Why an ideal gas has one equilibrium composition

At fixed temperature and pressure the Gibbs energy G of an ideal gas is convex in the mole numbers, and its single flat direction scales all of them together. Element balance with nonzero totals forbids that direction, so the composition that minimises G is unique. Each problem below takes up a few words of this statement, and the last applies it to a hot exhaust.

Premises and notation

The gas is one closed, ideal phase at temperature T and pressure P, made of a fixed, finite list of neutral species i. A molecule of species i holds aₖᵢ ≥ 0 atoms of element k, and dᵢ = Σₖ aₖᵢ ≥ 1 atoms in all. The mole numbers nᵢ ≥ 0 are counted in mol. Their sum is N, and the mole fractions are xᵢ = nᵢ/N. A composition n is called admissible if it meets the element balance

Σᵢ aₖᵢ nᵢ = bₖ for every element k.  (1)

The totals bₖ are not all zero, and at least one admissible composition is taken to exist. A reaction is a change v of the mole numbers with Σᵢ aₖᵢ vᵢ = 0 for every k.

The chemical potentials are μᵢ = μᵢ° + RT ln(xᵢP/P°), with standard pressure P° and finite μᵢ°(T). With the constants cᵢ = μᵢ°/(RT) + ln(P/P°), the function to be minimised is

g = G/(RT) = Σᵢ nᵢ(cᵢ + ln xᵢ) = Σᵢ cᵢnᵢ + Σᵢ nᵢ ln nᵢ − N ln N,  (2)

where 0 ln 0 stands for its limit, 0.

Problem 1. At the word "minimises"

Show that g has a minimum among the admissible compositions, and that the straight line between two admissible compositions is admissible.

Solution. Adding the equations (1) gives Σᵢ dᵢnᵢ = Σₖ bₖ, a fixed positive number. No nᵢ can exceed this number divided by dᵢ, and N cannot fall below this number divided by the largest dᵢ. The admissible set is therefore bounded and stays away from N = 0. It is closed, since it is defined by equations and by the conditions nᵢ ≥ 0. The function (2) is continuous on it, also where some nᵢ vanish. By the extreme value theorem, g attains a minimum there.

If n and n′ are admissible and 0 ≤ t ≤ 1, then (1 − t)n + tn′ has no negative entry and satisfies the linear equations (1). The admissible set is thus convex.

Problem 2. At the words "single flat direction"

Where all nᵢ > 0, find the curvature of g along an arbitrary change v, and find every v for which it vanishes.

Solution. Differentiate the last form of (2). The 1 that comes from nᵢ ln nᵢ cancels the 1 that comes from N ln N:

∂g/∂nᵢ = cᵢ + ln xᵢ,  ∂²g/∂nᵢ∂nⱼ = δᵢⱼ/nᵢ − 1/N.  (3)

Here δᵢⱼ is 1 for i = j and 0 otherwise. Put V = Σᵢ vᵢ and S = Σᵢ vᵢ²/nᵢ. The second derivative of g(n + tv) with respect to t, at t = 0, is

Q = S − V²/N = Σᵢ nᵢ (vᵢ/nᵢ − V/N)².  (4)

To check the second form, expand the square: its three terms sum to S, −2·V²/N and V²/N. Hence Q ≥ 0. It vanishes if and only if every vᵢ/nᵢ equals V/N, that is, if v is proportional to n. The constants cᵢ have dropped out, so this holds for any thermochemical data.

"Flat" means without curvature. Scaling by a factor λ > 0 leaves the mole fractions unchanged, so g(λn) = λg(n). Along this ray g is a straight line, whose slope g(n) need not be zero.

Problem 3. At the word "convex"

Equation (3) has no meaning where a species is absent. Without derivatives, compare g on a chord with the straight line between its end values, for any two compositions n and n′ with positive sums N and N′.

Solution. For two sets of mole fractions x and y, with yᵢ > 0 wherever xᵢ > 0, define

D(x‖y) = Σᵢ xᵢ ln(xᵢ/yᵢ),

summed over the species with xᵢ > 0. The inequality ln z ≤ z − 1, which is strict for z ≠ 1, gives

−D = Σᵢ xᵢ ln(yᵢ/xᵢ) ≤ Σᵢ yᵢ − 1 ≤ 0,

with the sums over the same species. For D = 0 it is necessary that yᵢ = xᵢ for each of them. These fractions already add up to 1, so the remaining yᵢ vanish. Thus D is zero for x = y and positive otherwise.

Now take w = (1 − t)n + tn′ with 0 < t < 1, and let y be its mole fractions. Every species present in n or n′ is present in w. Split g(w) as

g(w) = (1 − t) Σᵢ nᵢ(cᵢ + ln yᵢ) + t Σᵢ n′ᵢ(cᵢ + ln yᵢ).

Subtracting this from (1 − t)g(n) + tg(n′) removes the cᵢ and leaves

(1 − t)g(n) + tg(n′) − g(w) = (1 − t)N D(x‖y) + tN′ D(x′‖y).  (5)

The right side is not negative, so g is convex, absent species included. It vanishes if and only if x = y = x′. A chord is therefore flat if and only if its ends have the same mole fractions, which means n′ = λn with λ = N′/N.

Problem 4. At the words "element balance forbids"

(a) Prove that the minimum is unique and that no other local minimum exists. (b) Where all nᵢ > 0, find a positive lower bound for the curvature along a reaction.

Solution. (a) Suppose that n and n′ = λn are both admissible. Equation (1) then gives bₖ = λbₖ for every k. One total at least is nonzero, so λ = 1. Two different admissible compositions thus have different mole fractions, and for them the right side of (5) is positive: g is strictly convex on the admissible set.

If two different compositions both gave the least value of g, their midpoint would be admissible by Problem 1 and would have a lower value by (5). This is a contradiction. The minimising composition is unique; call it n*.

For any other admissible n, the points w = (1 − t)n + tn* obey

g(w) < (1 − t)g(n) + tg(n*) < g(n)

for 0 < t < 1. They come arbitrarily close to n as t → 0, so n is not a local minimum.

(b) A reaction conserves the number of atoms, Σᵢ dᵢvᵢ = 0. Hence V = Σᵢ vᵢ(1 − βdᵢ) for any number β. Write ⟨d⟩ = Σᵢ xᵢdᵢ and ⟨d²⟩ = Σᵢ xᵢdᵢ². The Cauchy–Schwarz inequality gives

V² ≤ S Σᵢ nᵢ(1 − βdᵢ)² = SN(1 − 2β⟨d⟩ + β²⟨d²⟩).

The bracket is least at β = ⟨d⟩/⟨d²⟩, where it equals 1 − ⟨d⟩²/⟨d²⟩. Insertion in (4) yields

Q ≥ κS, with κ = ⟨d⟩²/⟨d²⟩ > 0.  (6)

Along the scaling direction the term V²/N cancels all of S. Along a reaction it leaves at least the fraction κ. The bound is reached in a gas of n₁ mol F₂ and n₂ mol F: for F₂ → F + F, with v = (−1, 2), both Q and κS equal (2n₁ + n₂)²/(n₁n₂N).

Problem 5. At the word "composition"

Can a listed species be missing from n*?

Solution. Suppose that some species are absent from n*, and that an admissible n′ contains them in a total amount ζ > 0. Move a small step t from n* towards n′. Each of these species that n′ contains adds to (2) the term

tn′ᵢ ln(tn′ᵢ) = n′ᵢ t ln t + tn′ᵢ ln n′ᵢ.

All other terms of (2) are differentiable at t = 0, so

g(n* + t(n′ − n*)) − g(n*) = ζ t ln t + O(t).

Since ln t → −∞, this difference is negative for small enough t, whatever the finite cᵢ are. That contradicts the minimum. A species is therefore missing from n* if and only if it is missing from every admissible composition.

The balance can force such an absence. If the list consists of SiF₄ and SiF₂ and there are four fluorine atoms per silicon atom, subtracting four times the silicon balance from the fluorine balance gives −2n(SiF₂) = 0. The proof in Problem 4(a) covers this case because it rests on (5), which needs no derivative.

Problem 6. At the word "unique"

Let some admissible composition contain all listed species. Find equations for n*, show that they have no second admissible solution, and decide whether their multipliers are unique too.

Solution. By Problem 5, all n*ᵢ are positive, so a small step along any reaction v is possible in both senses. The slope along it must vanish: Σᵢ vᵢ(cᵢ + ln x*ᵢ) = 0. This is the law of mass action. A vector orthogonal to the null space of the matrix (aₖᵢ) is a combination of its rows, so there are numbers πₖ, the dimensionless element potentials, with

cᵢ + ln x*ᵢ = Σₖ aₖᵢ πₖ for every species i.  (7)

Conversely, let an admissible composition with positive mole fractions y satisfy (7) for some πₖ. Insert cᵢ = Σₖ aₖᵢπₖ − ln yᵢ in (2) and use (1). For every admissible n this gives

g(n) = Σₖ πₖbₖ + N D(x‖y).

The right side is least at x = y, so the composition in question is the minimum n*. It follows that

g(n*) = Σₖ πₖbₖ,  g(n) − g(n*) = N D(x‖x*).  (8)

Any positive solution of (1) and (7) is thus the equilibrium, however it was found.

Two sets of potentials for the same n* differ by numbers Δπₖ with Σₖ aₖᵢΔπₖ = 0 for all i. The potentials are therefore unique if and only if the rows of (aₖᵢ) are linearly independent. For a list consisting of HF alone, the sum of the hydrogen and fluorine potentials is fixed while their difference is free.

Adding Σₖ aₖᵢεₖ to each cᵢ, with arbitrary numbers εₖ, adds the constant Σₖ εₖbₖ to g and leaves n* in place. One zero of energy per element may thus be chosen freely.

Problem 7. A Si–H–F–N gas in a hot exhaust

An exhaust at T = 1800 K and P = 1 bar carries the atoms of 1 mol SiH₄, 2 mol NF₃ and 50 mol N₂. Model it as one ideal gas, assumed to consist of the eight species SiF₄, SiF₂, HF, H₂, H, F₂, F and N₂, with no condensed phase. Take P° = 1 bar and set μ° = 0 for H₂, F₂ and N₂. The other standard potentials are assumed, round parameters of the model:

SiF₄: −1350 kJ/mol
SiF₂: −680 kJ/mol
HF: −270 kJ/mol
H: 120 kJ/mol
F: −30 kJ/mol

(a) Show that the composition and the element potentials are unique. (b) Compute them. (c) Find how far three other admissible compositions lie above the minimum.

Solution. (a) A chemical symbol in parentheses labels an element or a species. The totals are b(Si) = 1, b(H) = 4, b(F) = 6 and b(N) = 102 mol. Three admissible compositions, each with 51 mol N₂ in addition, are:

I: 1 mol SiF₄, 2 mol HF, 1 mol H₂
II: 1 mol SiF₂, 2 mol F₂, 2 mol H₂
III: 1 mol SiF₂, 4 mol F, 4 mol H

The totals are nonzero, so Problems 1 and 4 give one minimum. The average of I, II and III is admissible and contains all eight species, so by Problem 5 the minimum contains them all.

The columns of (aₖᵢ) for H, F, N₂ and SiF₂ are independent, since each brings in a new element. The matrix has rank 4, and the four potentials are unique by Problem 6. There remain 8 − 4 = 4 independent reactions:

SiF₄ + H₂ → SiF₂ + 2HF,  H₂ + F₂ → 2HF,  H₂ → H + H,  F₂ → F + F.

(b) Put Kᵢ = exp(−cᵢ), h = exp π(H) and f = exp π(F). Equation (7) gives

x(HF) = K(HF)hf,  x(H₂) = K(H₂)h²,  x(H) = K(H)h,
x(F₂) = K(F₂)f²,  x(F) = K(F)f.

The silicon potential cancels from the ratio of the two silicon species. The share of silicon held as SiF₂ is

θ = K(SiF₂)/[K(SiF₂) + K(SiF₄)f²].

The fluorine not bound to silicon amounts to B = b(F) − (4 − 2θ)b(Si), which is positive because b(F) > 4b(Si). The hydrogen and fluorine balances become

Nh[2·K(H₂)h + K(H) + K(HF)f] = b(H),
Nf[K(HF)h + K(F) + 2·K(F₂)f] = B.  (9)

Eliminating N leaves ph² + qh − r = 0, with

p = 2BK(H₂),
q = BK(H) + [B − b(H)]K(HF)f,
r = b(H)f[K(F) + 2·K(F₂)f].

As p and r are positive, there is one positive root, h = [−q + √(q² + 4pr)]/(2p). The first of the equations (9) then gives N, so that everything is a function of f. The last condition is that the mole fractions add up to 1:

[b(Si) + b(N)/2]/N + x(HF) + x(H₂) + x(H) + x(F₂) + x(F) = 1.  (10)

Each root f > 0 of (10) yields a positive solution of (1) and (7), with π(Si) and π(N) read from (7) for SiF₄ and N₂. The minimum supplies such a root, and the uniqueness of the potentials excludes a second one. Numerical solution gives ln f = −19.347 and N = 55.004 mol, with this composition of the model gas:

SiF₄: n* = 0.9977 mol, x* = 0.0181
SiF₂: n* = 0.00230 mol, x* = 4.18 × 10⁻⁵
HF: n* = 2.0046 mol, x* = 0.0364
H₂: n* = 0.9965 mol, x* = 0.0181
H: n* = 0.00244 mol, x* = 4.43 × 10⁻⁵
F₂: n* = 8.62 × 10⁻¹⁶ mol, x* = 1.57 × 10⁻¹⁷
F: n* = 1.62 × 10⁻⁶ mol, x* = 2.94 × 10⁻⁸
N₂: n* = 51.00 mol, x* = 0.927

The potentials are π(Si) = −16.82, π(H) = −2.005, π(F) = −19.35 and π(N) = −0.0378. The sum (2) and the first formula of (8) both give G = −2166.9 kJ. At this composition κ = 0.963, so by (6) the curvature along every reaction is at least that fraction of S.

The positive curvature along a reaction is shown in the figure for SiF₄ + H₂ → SiF₂ + 2HF, with G − G(n*) plotted against the amount of SiF₂ relative to its equilibrium value, at T = 1800 K and P = 1 bar and with H, F₂, F and N₂ held at their equilibrium amounts. The full Gibbs energy (2) is strictly convex and has its single minimum at the ratio 1, where it matches the parabola with the curvature (4) taken at n*. Towards zero SiF₂ it rises above the parabola and becomes ever steeper, which is the t ln t behaviour that keeps the species present in Problem 5.

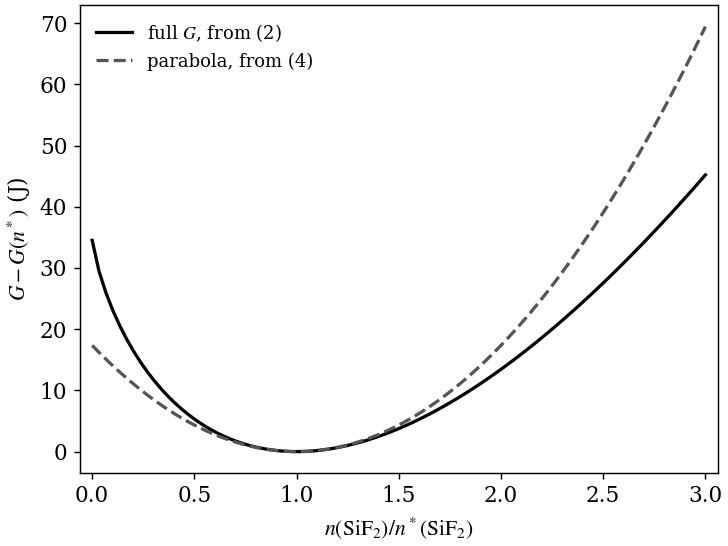

(c) By the second formula of (8), the excess Gibbs energy is RTN D(x‖x*), with N and x taken for the composition being tested. It is 0.0711 kJ for I, 1156 kJ for II and 1337 kJ for III. Each excess is positive, and by Problem 4 none of these compositions is a local minimum. The chord from I to II runs where H and F are absent, so (4) does not apply to it. Equation (5) does, and it places G at the midpoint 32.4 kJ below the mean of the end values, independently of the μᵢ°.

The equilibrium amounts belong to the assumed potentials and species list, whereas the proof of uniqueness used no particular values. Adding SiH₄ and NF₃ to the list, with any finite μ°, makes the feed itself admissible. By Problem 5 both then appear in the minimum, so the amounts change, and by Problem 4 the new equilibrium composition is again unique.